\section*{Polarisation factor of multilayer coupling}

\subsection*{Problem}

The outer zone of a Mo/Si collector receives light of vacuum wavelength $\lambda_B=13.5$ nm at $\theta_0=35^\circ$ from the normal. Model the zone as a planar, non-magnetic stack of $N$ periods of thickness $d$, filling $0<z<L=Nd$. Each period has a central layer of relative permittivity $\epsilon_1$ and thickness $\Gamma d$, standing for Mo, between two equal half layers of relative permittivity $\epsilon_2$, standing for Si. The permittivities are real and independent of frequency. Take the assumed values $\epsilon_1=0.85$, $\epsilon_2=1.00$ and $\Gamma=0.4$; all numerical results belong to this lossless model and not to the real materials. The half-spaces on both sides of the stack have the mean permittivity $\bar\epsilon=\Gamma\epsilon_1+(1-\Gamma)\epsilon_2$.

\begin{enumerate}
\item[(a)] Find the coupling between the forward and the backward wave for s and p polarisation, to first order in the contrast $\Delta\epsilon=\epsilon_2-\epsilon_1$.
\item[(b)] Reduce the equations to a two-wave model with constant coefficients.
\item[(c)] Solve the model and compare the widths of the two stop bands.
\item[(d)] Find the ratio of the peak reflectances and the angle at which the p reflection vanishes.
\item[(e)] Evaluate the results for the collector zone.
\item[(f)] Compare the model with the general statement for a weak profile, and with the layered stack treated without expansion in the contrast.
\end{enumerate}

\subsection*{Conventions}

The plane of incidence is the $xz$ plane, and light arrives from $z<0$. All fields vary as $\exp(ik_0\beta x-i\omega t)$, with $k_0=\omega/c$ and $\beta=\sin\theta_0$. The tangential wave number is conserved at planar boundaries, so the vacuum angle $\theta_0$ fixes the angle $\theta$ and the normal wave number $q$ in the mean medium:
\begin{equation}
\sqrt{\bar\epsilon}\,\sin\theta=\sin\theta_0,\qquad q=k_0\sqrt{\bar\epsilon}\,\cos\theta .
\label{eq:snell}
\end{equation}
We require $\beta^2<\epsilon_1<\epsilon_2$, so that waves propagate in both layers. The electric field is along $y$ for s polarisation and in the $xz$ plane for p polarisation. Reflection amplitudes refer to the tangential electric field in the mean medium at $z=0$. A prime denotes $d/dz$, $Z_0$ is the impedance of vacuum, and $w(z)=\epsilon(z)-\bar\epsilon$.

\subsection*{(a) The coupling of the two waves}

Take the tangential fields, which are continuous at the interfaces, as unknowns: $U=E_y$, $V=-Z_0H_x$ for s, and $U=E_x$, $V=Z_0H_y$ for p. The normal components are $Z_0H_z=\beta U$ for s and $E_z=-\beta V/\epsilon$ for p. Eliminating them from Maxwell's curl equations gives
\begin{equation}
U'=ik_0fV,\qquad V'=ik_0gU,
\label{eq:maxwell}
\end{equation}
with
\begin{equation}
\text{s:}\quad f=1,\quad g=\epsilon-\beta^2;\qquad
\text{p:}\quad f=1-\frac{\beta^2}{\epsilon},\quad g=\epsilon .
\label{eq:fg}
\end{equation}
Let $\bar f$ and $\bar g$ be the values at $\epsilon=\bar\epsilon$. For both polarisations $k_0(\bar f\bar g)^{1/2}=q$. The admittance $Y=(\bar g/\bar f)^{1/2}$ is $\sqrt{\bar\epsilon}\cos\theta$ for s and $\sqrt{\bar\epsilon}/\cos\theta$ for p. Define a forward amplitude $a$ and a backward amplitude $b$ by
\begin{equation}
U=a+b,\qquad V=Y(a-b).
\label{eq:amp}
\end{equation}
The mean energy flux along $z$ is $\mathrm{Re}(UV^*)/2Z_0=Y(|a|^2-|b|^2)/2Z_0$. The reflectance is therefore $R=|r|^2$ with $r=b(0)/a(0)$, under the condition $b(L)=0$ that no light enters from behind.

Write $f=\bar f(1+u)$ and $g=\bar g(1+v)$. Equation \eqref{eq:maxwell} becomes $(a+b)'=iq(1+u)(a-b)$ and $(a-b)'=iq(1+v)(a+b)$. Half the sum and half the difference are
\begin{equation}
\begin{aligned}
a'&=iq\Bigl(1+\frac{u+v}{2}\Bigr)a+iq\,\frac{v-u}{2}\,b,\\
b'&=-iq\Bigl(1+\frac{u+v}{2}\Bigr)b-iq\,\frac{v-u}{2}\,a .
\end{aligned}
\label{eq:ab}
\end{equation}
The sum $u+v$ shifts the phase of each wave, and the difference $v-u$ couples the two. From \eqref{eq:fg},
\begin{equation}
\text{s:}\quad u=0,\quad v=\frac{w}{\bar\epsilon\cos^2\theta};\qquad
\text{p:}\quad u=\frac{w\tan^2\theta}{\bar\epsilon+w},\quad v=\frac{w}{\bar\epsilon}.
\label{eq:uv}
\end{equation}
To first order in $w$ the denominator $\bar\epsilon+w$ is replaced by $\bar\epsilon$. Since $1+\tan^2\theta=1/\cos^2\theta$, the sum $u+v$ is then the same for both polarisations. Since $1-\tan^2\theta=\cos2\theta/\cos^2\theta$, the difference for p is that for s times $\cos2\theta$. Hence
\begin{equation}
a'=i(q+C)a+iPCb,\qquad b'=-i(q+C)b-iPCa,
\label{eq:lin}
\end{equation}
where
\begin{equation}
C(z)=\frac{q\,w(z)}{2\bar\epsilon\cos^2\theta},\qquad
P=\begin{cases}1&\text{for s},\\ \cos2\theta&\text{for p}.\end{cases}
\label{eq:P}
\end{equation}
The factor $P$ is the scalar product of the unit electric vectors of the two waves. For s both vectors lie along $y$. For p they are $(\cos\theta,0,-\sin\theta)$ and $(\cos\theta,0,\sin\theta)$, with the product $\cos^2\theta-\sin^2\theta$. The angle in $P$ is thus the internal angle of \eqref{eq:snell}.

\subsection*{(b) The two-wave model}

Reflection connects an incident wave with a reflected wave, so two amplitudes per polarisation form the smallest basis that describes it. Put $G=2\pi/d$, $a=Ae^{iGz/2}$ and $b=Be^{-iGz/2}$, and define the detuning $\delta=q-\pi/d$. Equation \eqref{eq:lin} becomes
\begin{equation}
\begin{aligned}
A'&=i(\delta+C)A+iPCe^{-iGz}B,\\
B'&=-i(\delta+C)B-iPCe^{iGz}A .
\end{aligned}
\label{eq:env}
\end{equation}
The premises of the model are weak contrast, $\Delta\epsilon\ll\bar\epsilon\cos^2\theta$, and small detuning, $|\delta|d\ll1$, under which $A$ and $B$ change little within a period. The model is defined by two steps: each coefficient in \eqref{eq:env} is replaced by its average over a period, and the factor $q$ in $C$ is given its value $\pi/d$ at $\delta=0$.

The average of $w$ is zero by the definition of $\bar\epsilon$. The profile is symmetric about the middle of the period and is lower by $\Delta\epsilon$ in the central layer than elsewhere, so its first Fourier coefficient is real:
\begin{equation}
w_1=\frac1d\int_0^d w\,e^{\mp iGz}\,dz
=-\frac{\Delta\epsilon}{d}\int_{(1-\Gamma)d/2}^{(1+\Gamma)d/2}\cos Gz\,dz
=\frac{\Delta\epsilon\,\sin\pi\Gamma}{\pi}.
\label{eq:w1}
\end{equation}
The model is therefore
\begin{equation}
\frac{d}{dz}\begin{pmatrix}A\\B\end{pmatrix}=iK\begin{pmatrix}A\\B\end{pmatrix},\qquad
K=\begin{pmatrix}\delta&\kappa\\-\kappa&-\delta\end{pmatrix},
\label{eq:model}
\end{equation}
with the coupling constants
\begin{equation}
\kappa_s=\frac{\pi w_1}{2d\,\bar\epsilon\cos^2\theta},\qquad
\kappa_p=\kappa_s\cos2\theta .
\label{eq:kappa}
\end{equation}
The two polarisations obey the same equation with the same detuning, and their couplings have the ratio of magnitudes $|\kappa_p|/\kappa_s=|\cos2\theta|$. They share the Bragg condition $\delta=0$, which fixes the period for a design wavelength $\lambda_B=2\pi c/\omega_B$. At fixed angle $q$ is proportional to $\omega$, so
\begin{equation}
d=\frac{\lambda_B}{2\sqrt{\bar\epsilon}\cos\theta},\qquad
\delta=\frac{\pi}{d}\Bigl(\frac{\omega}{\omega_B}-1\Bigr).
\label{eq:bragg}
\end{equation}

\subsection*{(c) Solution and stop bands}

The square of $K$ is $-\gamma^2$ times the unit matrix, where $\gamma^2=\kappa^2-\delta^2$. The exponential series then sums to
\begin{equation}
e^{-iKL}=\cosh\gamma L-iK\,\frac{\sinh\gamma L}{\gamma}.
\label{eq:exp}
\end{equation}
This matrix carries the amplitudes from $z=L$ back to $z=0$. Applied to $(A(L),0)$, it gives $A(0)$ and $B(0)$, whose quotient is
\begin{equation}
r=\frac{i\kappa\sinh\gamma L}{\gamma\cosh\gamma L-i\delta\sinh\gamma L}.
\label{eq:r}
\end{equation}
With $\cosh^2\gamma L=1+\sinh^2\gamma L$ and $\gamma^2+\delta^2=\kappa^2$, the reflectance for real or imaginary $\gamma$ is
\begin{equation}
R=\frac{X}{1+X},\qquad X=\kappa^2L^2\Bigl(\frac{\sinh\gamma L}{\gamma L}\Bigr)^2 .
\label{eq:R}
\end{equation}

For $|\delta|<|\kappa|$, $\gamma$ is real, $X$ grows without bound with $L$, and $R$ tends to 1. For $|\delta|>|\kappa|$, $\gamma$ is imaginary and $X\le\kappa^2/(\delta^2-\kappa^2)$, so that $R\le\kappa^2/\delta^2<1$ at any thickness. The stop band is thus the interval $|\delta|<|\kappa|$. By \eqref{eq:bragg} its full width in frequency is
\begin{equation}
\frac{\Delta\omega}{\omega_B}=\frac{2|\kappa|d}{\pi}=\frac{|P|\,w_1}{\bar\epsilon\cos^2\theta},
\qquad\text{so that}\qquad
\frac{\Delta\omega_p}{\Delta\omega_s}=|\cos2\theta| .
\label{eq:width}
\end{equation}
Both bands are centred on $\omega_B$, and the p band lies within the s band.

\subsection*{(d) Peak reflectances and the zero}

For real $\gamma$ the quotient $\sinh(\gamma L)/\gamma L$ is at least 1 and increases with $\gamma$; for imaginary $\gamma$ its magnitude is at most 1. The reflectance is therefore greatest at $\delta=0$, where $\gamma=|\kappa|$ and $r=i\tanh\kappa L$. With $\xi=\kappa_sL$ the peak values are
\begin{equation}
R_s=\tanh^2\xi,\qquad R_p=\tanh^2(\xi\cos2\theta).
\label{eq:peak}
\end{equation}
Inserting $\tanh x=x-x^3/3+O(x^5)$ in both gives
\begin{equation}
\frac{R_p}{R_s}=\cos^22\theta\,\Bigl[1+\frac23\,\xi^2\sin^22\theta+O(\xi^4)\Bigr].
\label{eq:thin}
\end{equation}
The thin-stack law $R_p/R_s=\cos^22\theta$ is the limit $\xi\to0$. At finite thickness, $\tanh x$ is increasing and concave for $x\ge0$, so $|P|\tanh\xi\le\tanh(|P|\xi)\le\tanh\xi$. It follows that
\begin{equation}
\cos^22\theta\le\frac{R_p}{R_s}\le1 .
\label{eq:bounds}
\end{equation}
The upper bound is approached for $\xi\to\infty$, provided $\cos2\theta\ne0$.

The width law and the peak law describe opposite limits of thickness. To lowest order in $\kappa L$, \eqref{eq:R} reads $R=\kappa^2\sin^2(\delta L)/\delta^2$. The two curves of a thin stack therefore have the same shape, with first zeros at $\delta=\pm\pi/L$, and differ in height by $\cos^22\theta$. In a thick stack, $|\kappa_p|L\gg1$, both peaks approach 1, and the bands differ in width by $|\cos2\theta|$.

At $\theta=45^\circ$ the electric vectors of the two p waves are orthogonal and $\kappa_p=0$. By \eqref{eq:r} the p reflection of the model then vanishes at every detuning and thickness, and the peak amplitude $i\tanh\kappa_pL$ changes sign as $\theta$ passes through this angle. For $\bar\epsilon<2$, \eqref{eq:snell} places the zero at the vacuum angle $\theta_z$ given by
\begin{equation}
\sin^2\theta_z=\frac{\bar\epsilon}{2}.
\label{eq:zero}
\end{equation}
It lies below $45^\circ$ when $\bar\epsilon<1$.

\subsection*{(e) Numbers for the collector zone}

The assumed parameters give $\bar\epsilon=0.940$, $\Delta\epsilon=0.150$ and $w_1=0.0454$. The expansion parameter is $\Delta\epsilon/(\bar\epsilon\cos^2\theta)=0.245$. The internal angle is $\theta=36.27^\circ$, and \eqref{eq:bragg} gives the period $d=8.64$ nm. The polarisation factor and its square are
\begin{equation}
\cos2\theta=0.300,\qquad \cos^22\theta=0.0900.
\end{equation}
Inserting the vacuum angle instead would give $\cos2\theta_0=0.342$ and overstate the thin-stack ratio of the model by 30\,\%.

The couplings per period are $\kappa_sd=0.117$ and $\kappa_pd=0.0350$. At the band centre the amplitude in a thick stack decays over the length $1/|\kappa|$, which is 74.0 nm for s and 247 nm for p. About the photon energy $\hbar\omega_B=91.8$ eV, the stop bands have the widths
\begin{equation}
\hbar\Delta\omega_s=6.83\ \text{eV},\qquad
\hbar\Delta\omega_p=2.05\ \text{eV}.
\end{equation}
Equation \eqref{eq:peak} gives the following peaks.

\begin{center}
\begin{tabular}{ccccc}
$N$ & $\xi$ & $R_s$ (\%) & $R_p$ (\%) & $R_p/R_s$\\ \hline
2 & 0.233 & 5.26 & 0.489 & 0.0930\\
10 & 1.17 & 67.8 & 11.3 & 0.167\\
30 & 3.50 & 99.6 & 61.2 & 0.614
\end{tabular}
\end{center}

For $N=2$ the ratio exceeds $\cos^22\theta$ by 3.32\,\%, and the $\xi^2$ term of \eqref{eq:thin} predicts 3.31\,\%. The two thicker stacks have $\xi>1$, and their ratios rise towards the upper bound of \eqref{eq:bounds}. The p reflection vanishes at the vacuum angle $\theta_z=43.28^\circ$.

\subsection*{(f) Comparison with the general statement}

\paragraph{Any weak profile.} Equation \eqref{eq:lin} was obtained without using the periodicity or the shape of $w$. For any real profile confined to $0<z<L$, insert the unperturbed wave $a=e^{iqz}$ in the equation for $b$. To first order in $w$ this gives $(be^{iqz})'=-iPCe^{2iqz}$, and with $b(L)=0$,
\begin{equation}
r=iP\int_0^LC(z)\,e^{2iqz}\,dz .
\label{eq:born}
\end{equation}
The integral is the same for both polarisations. In first order, therefore, $r_p=r_s\cos2\theta$ for every profile and wavelength. This is the general statement. For the periodic stack at $q=\pi/d$, \eqref{eq:born} gives $r=i\kappa L$, the first term of the model's $i\tanh\kappa L$. The model has the same factor $P$, and adds the repeated exchange between the two waves that produces the stop band and the saturation of the peak.

\paragraph{The full stack: interfaces.} Now solve \eqref{eq:maxwell} without expansion or averaging. Layer $j$ has the angle $\theta_j$, with $\sqrt{\epsilon_j}\sin\theta_j=\beta$, and the admittance $Y_j=\sqrt{\epsilon_j}\cos\theta_j$ for s or $Y_j=\sqrt{\epsilon_j}/\cos\theta_j$ for p. The Fresnel amplitude $\rho=(Y_2-Y_1)/(Y_2+Y_1)$ of an interface takes the forms
\begin{equation}
\rho_s=\frac{\sin(\theta_1-\theta_2)}{\sin(\theta_1+\theta_2)},\qquad
\rho_p=\rho_s\,\frac{\cos(\theta_1+\theta_2)}{\cos(\theta_1-\theta_2)} .
\label{eq:fresnel}
\end{equation}
To first order in $\Delta\epsilon$, $\cos(\theta_1-\theta_2)=1$, and $\theta_1+\theta_2$ is twice the angle in a medium of permittivity $\epsilon_m=(\epsilon_1+\epsilon_2)/2=\bar\epsilon+(\Gamma-\frac12)\Delta\epsilon$. The cosine of that doubled angle is $1-2\beta^2/\epsilon_m$. Expanding about $\bar\epsilon$ gives
\begin{equation}
\frac{\rho_p}{\rho_s}=\cos2\theta+(2\Gamma-1)\sin^2\theta\,\frac{\Delta\epsilon}{\bar\epsilon}+O(\Delta\epsilon^2).
\label{eq:corr}
\end{equation}
For the assumed stack the two terms sum to 0.289, and \eqref{eq:fresnel} gives 0.285.

\paragraph{The full stack: band edges.} A uniform layer of admittance $Y_j$ and phase thickness $\phi$ carries $(U,V)$ forward by the matrix
\begin{equation}
M_j(\phi)=\begin{pmatrix}\cos\phi&iY_j^{-1}\sin\phi\\ iY_j\sin\phi&\cos\phi\end{pmatrix}.
\label{eq:layer}
\end{equation}
With $\phi_1=k_0\Gamma d\,(\epsilon_1-\beta^2)^{1/2}$ and $\phi_2=k_0(1-\Gamma)d\,(\epsilon_2-\beta^2)^{1/2}$, one period has the matrix $T=M_2(\phi_2/2)M_1(\phi_1)M_2(\phi_2/2)$. Its determinant is 1, and its two diagonal elements both equal
\begin{equation}
\tau=\frac{\cos(\phi_1+\phi_2)-\rho^2\cos(\phi_1-\phi_2)}{1-\rho^2}.
\label{eq:tau}
\end{equation}
The eigenvalues of $T$ are real and unequal when $|\tau|>1$, which defines a stop band. The first band has its edges at $\tau=-1$, that is, at
\begin{equation}
\cos\frac{\phi_1+\phi_2}{2}=\pm\rho\cos\frac{\phi_1-\phi_2}{2}.
\label{eq:edges}
\end{equation}
To leading order in the contrast, $\phi_1+\phi_2=\pi\omega/\omega_B$, the cosine on the right is $\sin\pi\Gamma$, and $\rho=P\Delta\epsilon/(4\bar\epsilon\cos^2\theta)$. The edges are then separated by $\Delta\omega/\omega_B=(4/\pi)|\rho|\sin\pi\Gamma$, which reproduces \eqref{eq:width}.

By \eqref{eq:fresnel}, $\rho_p$ vanishes at the Brewster condition $\theta_1+\theta_2=\pi/2$. There $|\tau|\le1$ at every frequency, and the p band closes. The condition is equivalent to $\sin^2\theta_1+\sin^2\theta_2=1$, so the vacuum angle of closure obeys
\begin{equation}
\sin^2\theta_0=\frac{\epsilon_1\epsilon_2}{\epsilon_1+\epsilon_2}
=\frac{\bar\epsilon}{2}+\frac{(2\Gamma-1)\Delta\epsilon}{4}-\frac{\Delta\epsilon^2}{4(\epsilon_1+\epsilon_2)},
\label{eq:brew}
\end{equation}
which tends to \eqref{eq:zero} as the contrast goes to zero.

\paragraph{The full stack: reflectance.} In the basis \eqref{eq:amp}, the element of $T$ that takes $a$ into $b$ is $(YT_{12}-T_{21}/Y)/2$. Within the first band put $\tau=-\cosh\eta$. By the Cayley--Hamilton theorem, the off-diagonal elements of $T^N$ are those of $T$ times $\pm\sinh N\eta/\sinh\eta$. With $b(L)=0$ and unit determinant, the element of $T^N$ that takes $a$ into $b$ has the magnitude $|b(0)/a(L)|$, whose square is $R/(1-R)$ by conservation of flux. Hence
\begin{equation}
\frac{R}{1-R}=\frac14\Bigl|YT_{12}-\frac{T_{21}}{Y}\Bigr|^2\,\frac{\sinh^2N\eta}{\sinh^2\eta}.
\label{eq:full}
\end{equation}
For the assumed stack $\omega_B$ lies inside both bands. The table compares the model with the roots of \eqref{eq:edges}, with \eqref{eq:full} at $\omega_B$, and with \eqref{eq:brew}.

\begin{center}
\begin{tabular}{lcc}
Quantity & Two-wave model & Full stack\\ \hline
$\hbar\Delta\omega_s$ (eV) & 6.83 & 6.80\\
$\hbar\Delta\omega_p$ (eV) & 2.05 & 1.94\\
$\Delta\omega_p/\Delta\omega_s$ & 0.300 & 0.285\\
$R_p/R_s$, $N=2$ & 0.0930 & 0.0833\\
$R_p/R_s$, $N=10$ & 0.167 & 0.150\\
$R_p/R_s$, $N=30$ & 0.614 & 0.573\\
Vacuum angle of p-band closure & $43.28^\circ$ & $42.67^\circ$
\end{tabular}
\end{center}

The width ratio of the full stack lies 5.0\,\% below $\cos2\theta$, in the direction given by the correction in \eqref{eq:corr} for $\Gamma<1/2$. When $\Delta\epsilon$ is divided by 100 at fixed $\bar\epsilon$, $\Gamma$ and $\theta_0$, the roots of \eqref{eq:edges} give the ratio 0.29991, against $\cos2\theta=0.30002$.

\paragraph{Result.} For a lossless stack of weak contrast near its first Bragg condition, with $\theta$ the angle in the mean medium, $|\kappa_p|=\kappa_s|\cos2\theta|$. The p stop band is narrower than the s band by the factor $|\cos2\theta|$. The peaks obey $R_p/R_s=\cos^22\theta$ in the limit $\kappa_sL\to0$. The first-order p coupling vanishes at $\theta=45^\circ$, which corresponds to the vacuum angle of \eqref{eq:zero}.

The thickness $\xi=\kappa_sL$ decides how far the thin-stack law holds, as the figure shows with the peaks \eqref{eq:peak} and their ratio for the collector zone, where $\cos2\theta=0.300$. The ratio stays near $\cos^22\theta=0.0900$ for $\xi\ll1$, rises as $R_s$ saturates, and approaches 1 once $R_p$ saturates too. The points are the ratios of the full stack at $\omega_B$ for $N=2$, 10 and 30, which lie slightly below the curve of the model.

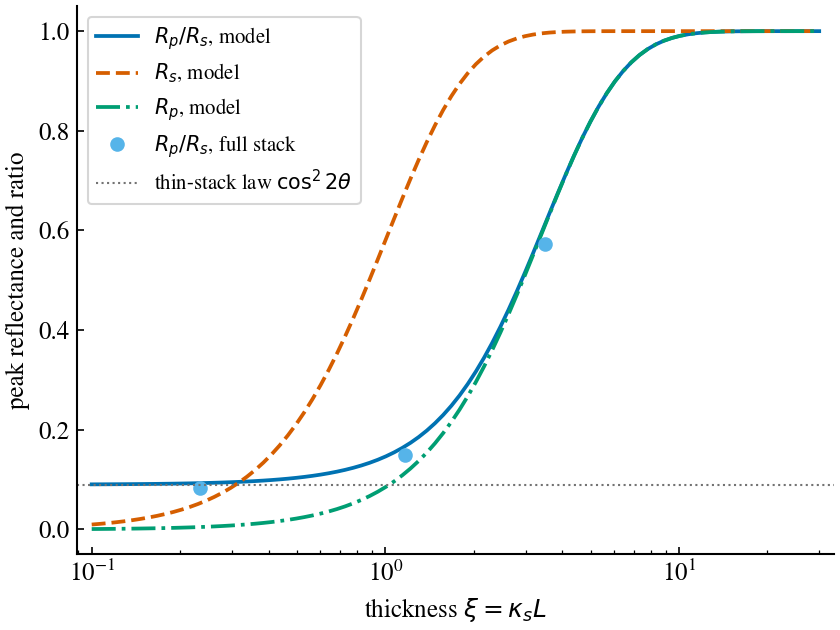

